## Steady solute profile in a line with blocking ends

A dilute solute that is driven along a closed line by a constant force settles into an exponential concentration profile. The derivation below obtains this profile, its normalisation and the time constant with which it is reached.

### Premises and conventions

The line occupies $0\le x\le L$ and has a uniform cross section. The concentration $c(x,t)$ is the number of solute atoms per volume, averaged over the cross section, and $J(x,t)$ is their flux, counted positive towards larger $x$. The premises are as follows.

1. **Constant force.** Each solute atom feels the same drift force $F$ at every position and time. The $x$ axis points along this force, so $F>0$.
2. **Dilute solution at uniform temperature.** The solute chemical potential is $\mu=\mu_0+kT\ln(c/c_\mathrm{ref})$, where $k$ is the Boltzmann constant and $\mu_0$, $T$ and the reference concentration $c_\mathrm{ref}$ do not depend on $x$.
3. **Linear response.** The mean drift velocity of a solute atom, relative to the fixed line, is its mobility $M(x)>0$ times the total driving force $F-\partial\mu/\partial x$.
4. **Conservation.** Solute is neither created nor removed inside the line. Trapping and precipitation are thereby excluded.
5. **Blocking ends.** No solute crosses the ends: $J(0,t)=J(L,t)=0$.

The mean concentration is

$$
c_0=\frac1L\int_0^L c(x,t)\,dx ,\qquad c_0>0 .
$$

### The flux

The flux is concentration times drift velocity. With premises 2 and 3,

$$
J=Mc\left(F-\frac{\partial\mu}{\partial x}\right)
=Mc\left(F-\frac{kT}{c}\frac{\partial c}{\partial x}\right)
=MFc-MkT\,\frac{\partial c}{\partial x}.
$$

For $F=0$ this is Fick's law with the diffusivity $D=MkT$. The mobility is therefore $M=D/kT$, and with

$$
a=\frac{F}{kT}
$$

the flux becomes

$$
J=-D\left(\frac{\partial c}{\partial x}-a\,c\right).
$$

The quantity $a$ is an inverse length. Diffusivity multiplies both the diffusive and the drift term.

### The steady state

Conservation of solute reads

$$
\frac{\partial c}{\partial t}=-\frac{\partial J}{\partial x}.
$$

Integration over the line gives

$$
\frac{d}{dt}\int_0^L c\,dx=J(0,t)-J(L,t)=0 ,
$$

so $c_0$ keeps its initial value.

In a steady state $\partial c/\partial t=0$, and $J$ has the same value at every $x$. Since $J$ vanishes at $x=0$, it vanishes throughout the line. Because $D(x)>0$, the bracket in the flux must itself be zero:

$$
\frac{dc}{dx}=a\,c .
$$

Multiplication by $e^{-ax}$ turns this into

$$
\frac{d}{dx}\left(c\,e^{-ax}\right)=0 ,
\qquad\text{hence}\qquad c(x)=A\,e^{ax}
$$

with a constant $A$. The conserved amount of solute fixes it:

$$
c_0L=A\int_0^L e^{ax}\,dx=A\,\frac{e^{aL}-1}{a},
\qquad
A=\frac{c_0\,aL}{e^{aL}-1}.
$$

The steady profile is thus

$$
\boxed{\,c(x)=c_0\,\frac{aL\,e^{ax}}{e^{aL}-1}\,},\qquad a=\frac{F}{kT}.
$$

Each step had one outcome, so for given $c_0$ there is one steady profile. Its end-to-end ratio is

$$
\boxed{\,\frac{c(L)}{c(0)}=e^{aL}=\exp\!\left(\frac{FL}{kT}\right)\,}.
$$

The diffusivity has dropped out of both results, even where it varies along the line. What remains is the work $FL$ done by the drift force over the length of the line, measured in units of $kT$.

### Properties of the profile

**Weak force.** Write $p=aL$ and $s=x/L$. Expansion of the numerator and denominator to first order in $p$ beyond their leading terms gives

$$
\frac{c}{c_0}=\frac{p\,(1+ps+\dots)}{p\,(1+p/2+\dots)}
=1+p\left(s-\tfrac12\right)+O(p^2).
$$

The profile becomes uniform for $F\to0$, and its first correction is a straight line through $c_0$ at the midpoint.

**End values.** Setting $x=0$ and $x=L$ gives

$$
\frac{c(0)}{c_0}=\frac{p}{e^{p}-1},\qquad
\frac{c(L)}{c_0}=\frac{p}{1-e^{-p}} .
$$

From $e^{p}>1+p$ for $p>0$ follows $1-e^{-p}>p/(1+p)$, and therefore

$$
c(L)<c_0\,(1+aL).
$$

The profile is consistent with premise 2 if a solution of concentration $c_0(1+aL)$ is still dilute.

**Crossing point.** The profile rises monotonically and has the mean $c_0$, so it passes through $c_0$ once, at $x_*$. Solving $c(x_*)=c_0$ and using $e^p-1=2e^{p/2}\sinh(p/2)$ gives

$$
x_*=\frac1a\ln\frac{e^{aL}-1}{aL}
=\frac L2+\frac1a\ln\frac{\sinh(aL/2)}{aL/2}.
$$

Since $\sinh y>y$ for $y>0$, the crossing point lies beyond the midpoint. The depleted part of the line is longer than the enriched part.

**Share of the solute in the downstream half.** Integration from $L/2$ to $L$ gives

$$
\frac{1}{c_0L}\int_{L/2}^{L}c\,dx
=\frac{e^{p}-e^{p/2}}{e^{p}-1}
=\frac{1}{1+e^{-aL/2}},
$$

where the last step uses $e^p-1=(e^{p/2}-1)(e^{p/2}+1)$.

### Approach to the steady state

For this section $D$ is also taken to be independent of $x$ and $t$. The conservation law is then

$$
\frac{\partial c}{\partial t}=D\left(\frac{\partial^2c}{\partial x^2}-a\frac{\partial c}{\partial x}\right).
$$

The substitution $c=e^{ax/2}u$ gives

$$
\frac{\partial c}{\partial x}-ac=e^{ax/2}\left(\frac{\partial u}{\partial x}-\frac a2u\right).
$$

One more derivative removes the first-order term:

$$
\frac{\partial u}{\partial t}=D\left(\frac{\partial^2u}{\partial x^2}-\frac{a^2}{4}u\right),
\qquad
\frac{\partial u}{\partial x}=\frac a2\,u\quad\text{at }x=0\text{ and }x=L .
$$

A mode $u(x)\,e^{-D\Lambda t}$ obeys $-u''+(a^2/4)u=\Lambda u$. With these boundary conditions this is a regular Sturm–Liouville problem. Its eigenvalues $\Lambda$ are real, and its eigenfunctions are orthogonal and complete. There are three cases.

- **$\Lambda>a^2/4$.** Put $k_x^2=\Lambda-a^2/4$ with $k_x>0$. The condition at $x=0$ selects $u=\cos k_xx+(a/2k_x)\sin k_xx$. At the other end
$$
u'(L)-\frac a2u(L)=-\left(k_x+\frac{a^2}{4k_x}\right)\sin k_xL ,
$$
which vanishes for $k_x=n\pi/L$ with $n=1,2,3,\dots$
- **$\Lambda=a^2/4$.** The condition at $x=0$ selects $u=1+ax/2$. Then $u'(L)-(a/2)u(L)=-a^2L/4\neq0$, so there is no mode.
- **$\Lambda<a^2/4$.** Put $\kappa^2=a^2/4-\Lambda$ with $\kappa>0$. Now $u=\cosh\kappa x+(a/2\kappa)\sinh\kappa x$ and
$$
u'(L)-\frac a2u(L)=\left(\kappa-\frac{a^2}{4\kappa}\right)\sinh\kappa L ,
$$
which vanishes for $\kappa=a/2$. This mode has $\Lambda=0$ and $u=e^{ax/2}$, so that $c\propto e^{ax}$. It is the steady profile.

Every square-integrable initial distribution therefore evolves as

$$
c(x,t)=A\,e^{ax}+e^{ax/2}\sum_{n=1}^{\infty}b_n\,u_n(x)\,e^{-t/\tau_n},
\qquad
\frac1{\tau_n}=D\left(\frac{n^2\pi^2}{L^2}+\frac{a^2}{4}\right),
$$

with constants $b_n$ set by the initial distribution. Orthogonality to $e^{ax/2}$ means $\int_0^L e^{ax/2}u_n\,dx=0$, so the decaying terms carry no net solute and $A$ has the value found above. All $\tau_n$ are positive and finite, so the deviation from the steady profile dies out. The longest time constant is

$$
\tau_1=\frac{L^2}{D}\,\frac{1}{\pi^2+(aL)^2/4}.
$$

Diffusivity sets how fast the steady profile is reached, and leaves the profile itself unchanged.

### Numerical illustration

Consider a model of aluminium solute in a copper line of length 50 µm at 300 °C, that is, 573.15 K. The drift force is taken to be the electromigration force alone, $F=z^*eE_x$, where $e$ is the elementary charge, $z^*$ the effective charge number and $E_x$ the electric field component along $x$. The assumed parameters are $z^*$ = −5, a field of magnitude 400 V/m and a mean solute fraction of 0.5 atomic percent. The solution is assumed to count as dilute up to 2 atomic percent. The results that follow belong to this model.

Because $z^*$ is negative, the force is opposite to the field and points along the electron flow. Hence $x=0$ is the end where electrons enter, $x=L$ is the end where they leave, and $E_x$ is negative. The steps are:

- drift force: $F$ = 2 meV/µm
- thermal energy: $kT$ = 49.4 meV
- decay length of the profile: $1/a$ = 24.7 µm
- work over the line in units of $kT$: $aL=FL/kT$ = 2.02
- end-to-end ratio: $c(L)/c(0)=e^{aL}$ = 7.57

With a uniform density of lattice sites, the atomic fraction is proportional to $c$. The boxed profile then gives:

| Position $x$ (µm) | $c/c_0$ | Solute fraction (atomic percent) |
|---|---|---|
| 0 | 0.308 | 0.154 |
| 25 | 0.848 | 0.424 |
| 50 | 2.33 | 1.17 |

The largest fraction stays below the assumed dilute limit, so the model is consistent with premise 2. The concentration equals its mean at $x_*$ = 29.1 µm, and the downstream half of the line holds 73.3 % of the solute. For a uniform diffusivity the longest time constant is $\tau_1$ = 0.0918 $L^2/D$. A tenfold larger $D$ shortens this time tenfold and leaves the end-to-end ratio at 7.57.

The plot below shows the steady profile $c/c_0$ for field magnitudes of 200, 400 and 600 V/m, with the line length, the temperature and $z^*$ held at the values above. A stronger field depletes the end where electrons enter and enriches the end where they leave. Each curve crosses the mean beyond the midpoint of the line, and the crossing point moves downstream as the field grows.

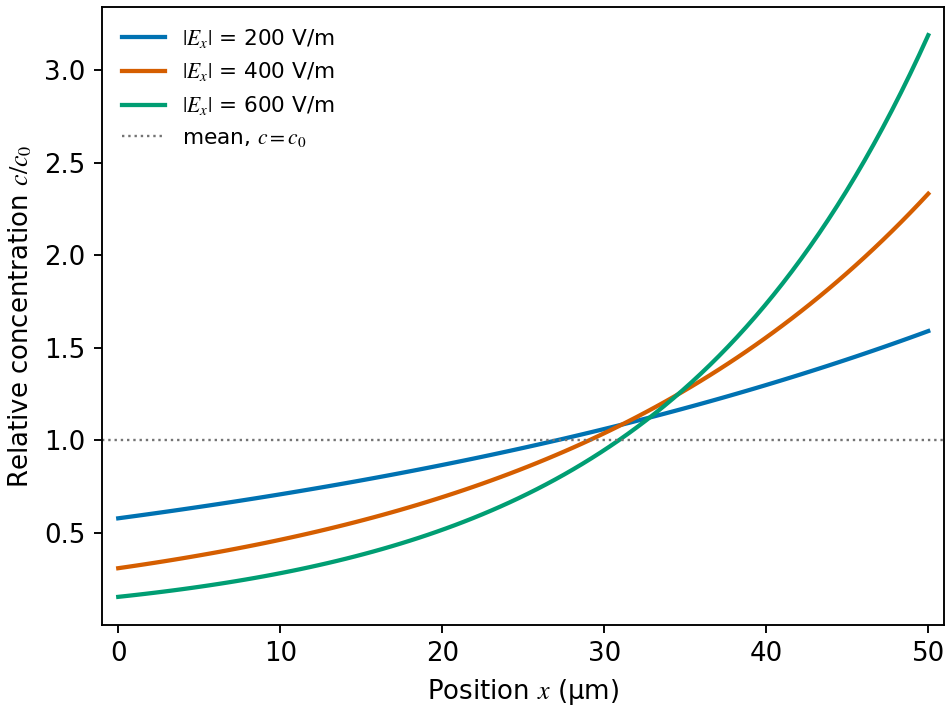

